\section*{Transition count of a linear XOR chain}

\textbf{Circuit.} Gates $1,\dots,n$ are two-input XOR gates. Gate 1 receives $x_0$ and $x_1$; gate $k\ge 2$ receives the output $y_{k-1}$ and the input $x_k$. The chain has $n+1$ inputs, and $y_n$ is their parity. The symbol $\oplus$ denotes addition modulo 2.

\textbf{Timing.} Time $t$ is an integer in units of the gate delay $\tau$. Each gate has pure transport delay: its output at $t$ is the XOR of its inputs at $t-1$, and pulses one unit wide pass unchanged. Wires have no delay. All inputs switch together at $t=0$ from the old word $x_j$ to the new word $x_j'$, with the gates settled beforehand. The next word comes no earlier than $t=n$.

\textbf{Statistics.} All bits of the old and new words are independent and fair. The toggle bit of input $j$ is $d_j=x_j\oplus x_j'$. It equals 1 with probability $1/2$, and different $d_j$ are independent.

\textbf{Counting.} A transition is one change of a gate output, rising or falling. Changes of the primary inputs are not counted. The zero-delay count compares the settled outputs before and after the word change. Transitions beyond that count are glitch transitions.

\subsection*{Problem 1: When does gate $k$ switch?}

Express $y_k(t)$ through the inputs. Find the times at which gate $k$ can switch and the condition for a transition at each time.

\textbf{Solution.} The gate equations are
\begin{equation}
y_1(t)=x_0(t-1)\oplus x_1(t-1),\qquad
y_k(t)=y_{k-1}(t-1)\oplus x_k(t-1)\quad(k\ge2).
\end{equation}
Repeated substitution gives
\begin{equation}
y_k(t)=x_0(t-k)\oplus\bigoplus_{j=1}^{k}x_j\bigl(t-(k-j+1)\bigr).
\label{eq:unroll}
\end{equation}
Induction confirms it. The case $k=1$ is the first gate equation. Inserting the formula for $k-1$ at time $t-1$ into the second gate equation raises each delay by one and adds $x_k(t-1)$, which is the formula for $k$.

Input $x_j$ with $j\ge1$ passes through gates $j,\dots,k$, so its change arrives at $t=k-j+1$. Input $x_0$ arrives at $t=k$, together with $x_1$. Define
\begin{equation}
e_1=d_0\oplus d_1,\qquad e_j=d_j\quad(j\ge2).
\end{equation}
At $t=k-j+1$ the output switches if and only if $e_j=1$. The possible times are $t=1,2,\dots,k$, one for each $e_j$. The number of transitions of gate $k$ is therefore
\begin{equation}
N_k=\sum_{j=1}^{k}e_j .
\label{eq:Nk}
\end{equation}
The sum is an ordinary one: two toggles that arrive at different times both count, although they cancel in the settled parity.

\subsection*{Problem 2: Mean count of one gate}

Find the distribution and mean of $N_k$, and the mean number of glitch transitions at gate $k$.

\textbf{Solution.} The XOR of two independent fair bits is fair: for either value of $d_0$, the bit $d_1$ makes $e_1$ equal to 0 or 1 with equal probability. The $e_j$ depend on disjoint sets of toggle bits, so they are independent. Hence $N_k$ is binomial:
\begin{equation}
P(N_k=r)=\binom{k}{r}2^{-k},\qquad
\langle N_k\rangle=\frac{k}{2}.
\label{eq:gate}
\end{equation}

The settled output changes if the parity $D_k=e_1\oplus\dots\oplus e_k$ is 1. Fix all terms except one; the remaining fair bit makes the parity fair. Thus $\langle D_k\rangle=1/2$, and
\begin{equation}
\langle N_k-D_k\rangle=\frac{k-1}{2}.
\end{equation}
Since $N_k$ and $D_k$ have the same parity and $N_k\ge D_k$, glitch transitions come in pairs. Gate 1 has none, because both its inputs arrive together.

\subsection*{Problem 3: Mean count of the chain}

Sum over the gates and compare with the zero-delay count.

\textbf{Solution.} Means add whether or not the gates are independent:
\begin{equation}
\langle N\rangle=\sum_{k=1}^{n}\frac{k}{2}=\frac{n(n+1)}{4}.
\label{eq:chain}
\end{equation}
The zero-delay mean is $1/2$ per gate, or $n/2$ in all. The glitch part and the ratio of the two counts are
\begin{equation}
\langle N\rangle-\frac n2=\frac{n(n-1)}{4},\qquad
\frac{\langle N\rangle}{n/2}=\frac{n+1}{2}.
\end{equation}
The zero-delay count grows linearly with $n$, the unit-delay count quadratically.

The two mean counts coincide at $n=1$ and move steadily apart as the chain gets longer. The figure shows both against the number of gates on logarithmic axes, for independent and fair toggle bits; the vertical gap between the curves is the ratio $(n+1)/2$, the cost of the glitches.

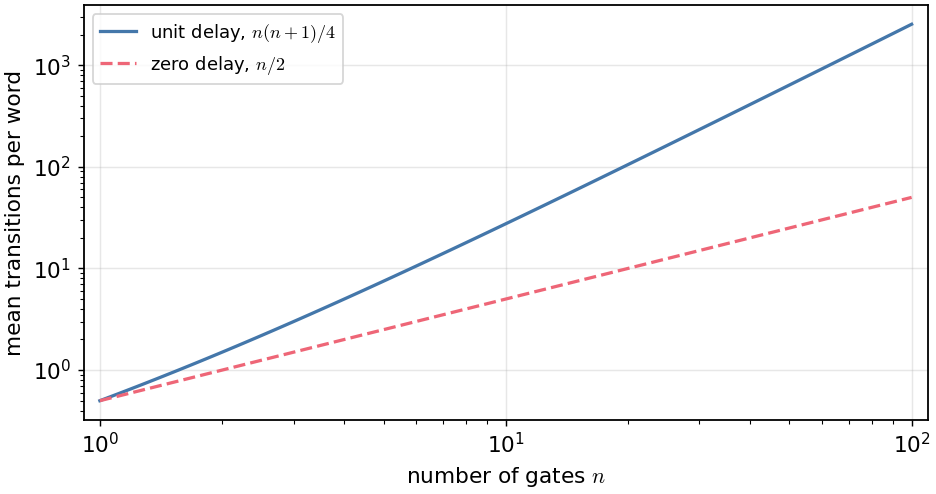

\subsection*{Problem 4: Spread from word to word}

Find the variance of the total count $N=\sum_kN_k$. Compare it with the value for gates that switched independently of one another.

\textbf{Solution.} The bit $e_j$ appears in the counts of gates $j,\dots,n$, which are $n-j+1$ gates. Exchanging the order of summation gives
\begin{equation}
N=\sum_{j=1}^{n}(n-j+1)\,e_j .
\end{equation}
Each $e_j$ has variance $1/4$. With $m=n-j+1$,
\begin{equation}
\operatorname{Var}N=\frac14\sum_{m=1}^{n}m^2=\frac{n(n+1)(2n+1)}{24}.
\label{eq:var}
\end{equation}
Independent gates with the same binomial counts would give $\sum_k k/4=n(n+1)/8$. The actual variance is larger by the factor $(2n+1)/3$, because one input toggle travels through many gates. Relative to the mean, the standard deviation is
\begin{equation}
\frac{\sqrt{\operatorname{Var}N}}{\langle N\rangle}
=\sqrt{\frac{2(2n+1)}{3n(n+1)}},
\end{equation}
which tends to zero as $n$ grows. The largest count, reached when all $e_j=1$, is $n(n+1)/2$, twice the mean.

\subsection*{Problem 5: Inputs that toggle less often}

Let the $d_j$ remain independent, but let each equal 1 with probability $a$, where $0<a\le1$. Find the mean unit-delay count $T(a)$ and the mean zero-delay count $Z(a)$ of the chain.

\textbf{Solution.} Equation~\eqref{eq:Nk} still holds, since it does not use the statistics. Now $\langle e_1\rangle=2a(1-a)$, as exactly one of two inputs must toggle, and $\langle e_j\rangle=a$ for $j\ge2$. Therefore
\begin{equation}
\langle N_k\rangle=(k-1)a+2a(1-a),\qquad
T(a)=\frac{a\,n(n-1)}{2}+2na(1-a).
\label{eq:Ta}
\end{equation}

For the settled outputs, use $(-1)^{d_j}$, whose mean is $1-2a$. The settled output of gate $k$ contains $k+1$ independent toggle bits, so the mean of $(-1)^{D_k}$ is $(1-2a)^{k+1}$. Since $D_k=\bigl(1-(-1)^{D_k}\bigr)/2$,
\begin{equation}
\langle D_k\rangle=\frac{1-(1-2a)^{k+1}}{2}.
\end{equation}
The geometric sum over $k$ gives
\begin{equation}
Z(a)=\frac n2-\frac{(1-2a)^2\bigl[1-(1-2a)^n\bigr]}{4a}.
\label{eq:Za}
\end{equation}
At $a=1/2$ these reduce to $n(n+1)/4$ and $n/2$. For fixed $a$, $T(a)/n^2\to a/2$ as $n\to\infty$: a lower toggle probability reduces the coefficient but leaves the growth quadratic.

\subsection*{Problem 6: The balanced tree}

Let $n+1=2^L$. Compute the same parity with a complete binary tree of XOR gates, each with delay $\tau$. Find its gate count and its mean transition count for fair toggle bits.

\textbf{Solution.} Level $l$ contains $2^{L-l}$ gates, so the tree has
\begin{equation}
\sum_{l=1}^{L}2^{L-l}=2^L-1=n
\end{equation}
gates, as many as the chain. Every path from a primary input to the output of a level-$l$ gate contains $l$ gates. All changes reach that output at $t=l$, so it switches at most once. It switches if the parity of its $2^l$ toggle bits is 1, which has probability $1/2$. Hence
\begin{equation}
\langle N_{\rm tree}\rangle=\frac n2 ,
\label{eq:tree}
\end{equation}
without glitch transitions. The chain makes $(n+1)/2$ times as many transitions on average. The last output settles by $t=L$ in the tree and by $t=n$ in the chain.

\subsection*{Problem 7: Padding the chain with buffers}

Keep the chain, but send each $x_j$ with $j\ge2$ through $j-1$ buffers of delay $\tau$ before it enters gate $j$. Do the glitches vanish? Does the total transition count fall? The toggle bits are fair again, and buffer outputs are counted too.

\textbf{Solution.} Input $x_j$ now reaches the output of gate $k$ after $(j-1)+(k-j+1)=k$ units, for every $j\ge1$; $x_0$ also needs $k$ units. Each gate switches at most once, so the gates make $n/2$ transitions on average, with no glitches.

The number of buffers is $\sum_{j=2}^{n}(j-1)=n(n-1)/2$. Each buffer switches once if its input toggles, hence $1/2$ time on average. Together,
\begin{equation}
\frac n2+\frac{n(n-1)}{4}=\frac{n(n+1)}{4}.
\end{equation}
This equals the mean of the unpadded chain. Padding removes the glitches, but the buffers make as many transitions as the glitches did. The tree aligns the arrival times without added elements.

\subsection*{Problem 8: From transitions to energy}

Each gate output drives a constant capacitance $C$ between $0$ and the supply voltage $V$. Every swing is complete before the next one at that node begins. Leakage and direct supply-to-ground current are set to zero. Find the energy dissipated per transition and per word.

\textbf{Solution.} On a rising transition the supply delivers the charge $CV$ at voltage $V$, so it supplies $CV^2$. The capacitor stores
\begin{equation}
\int_0^V Cv\,dv=\frac12CV^2,
\end{equation}
and the other $CV^2/2$ is dissipated in the gate. On a falling transition the stored $CV^2/2$ is dissipated. Every transition thus dissipates the same energy, and the mean energy per word is
\begin{equation}
\langle E\rangle=\frac12CV^2\,\langle N\rangle .
\label{eq:energy}
\end{equation}
With equal $C$ at all gate outputs, the energy ratio of chain to tree equals the ratio of their transition counts, $(n+1)/2$.

\subsection*{Problem 9: Parity check of a 64-bit word}

A 64-bit data word is checked by a chain of 63 gates. Assume a model circuit with $C=1$ fF at each gate output, $V=0.7$ V, $\tau=10$ ps and one new word every 1 ns. Find

(a) the mean transition counts of the chain and of the balanced tree;

(b) the standard deviation of the chain count;

(c) the mean energy per word and the mean power of both circuits;

(d) the chain counts if each bit toggles independently with probability 0.1.

\textbf{Solution.} The chain needs $n\tau=630$ ps to settle, which is shorter than the word period. The timing premise holds.

(a) Equations~\eqref{eq:chain} and~\eqref{eq:tree} with $n=63$ give
\begin{equation}
\langle N\rangle=1008,\qquad
\langle N_{\rm tree}\rangle=31.5.
\end{equation}
The ratio is 32. The last gate of the chain makes $n/2$ transitions on average, as many as the whole tree; half a transition of these belongs to the settled parity.

(b) Equation~\eqref{eq:var} gives a standard deviation of 146 transitions, or 14.5 percent of the mean.

(c) One transition dissipates 0.245 fJ. Equation~\eqref{eq:energy}, divided by the word period for the power, gives for the model circuit:

\begin{center}
\begin{tabular}{lccc}
Circuit & Transitions per word & Energy per word (fJ) & Power ($\mu$W)\\
\hline
Chain & 1008 & 247 & 247\\
Tree & 31.5 & 7.72 & 7.72
\end{tabular}
\end{center}

(d) Equations~\eqref{eq:Ta} and~\eqref{eq:Za} give $T=207$ and $Z=29.9$. The chain still makes 6.91 times its zero-delay count.

For fair, independent bits, the 63-gate chain therefore makes $n(n+1)/4=1008$ transitions per word, whereas the balanced tree computes the same parity with the same number of gates and $n/2=31.5$ transitions.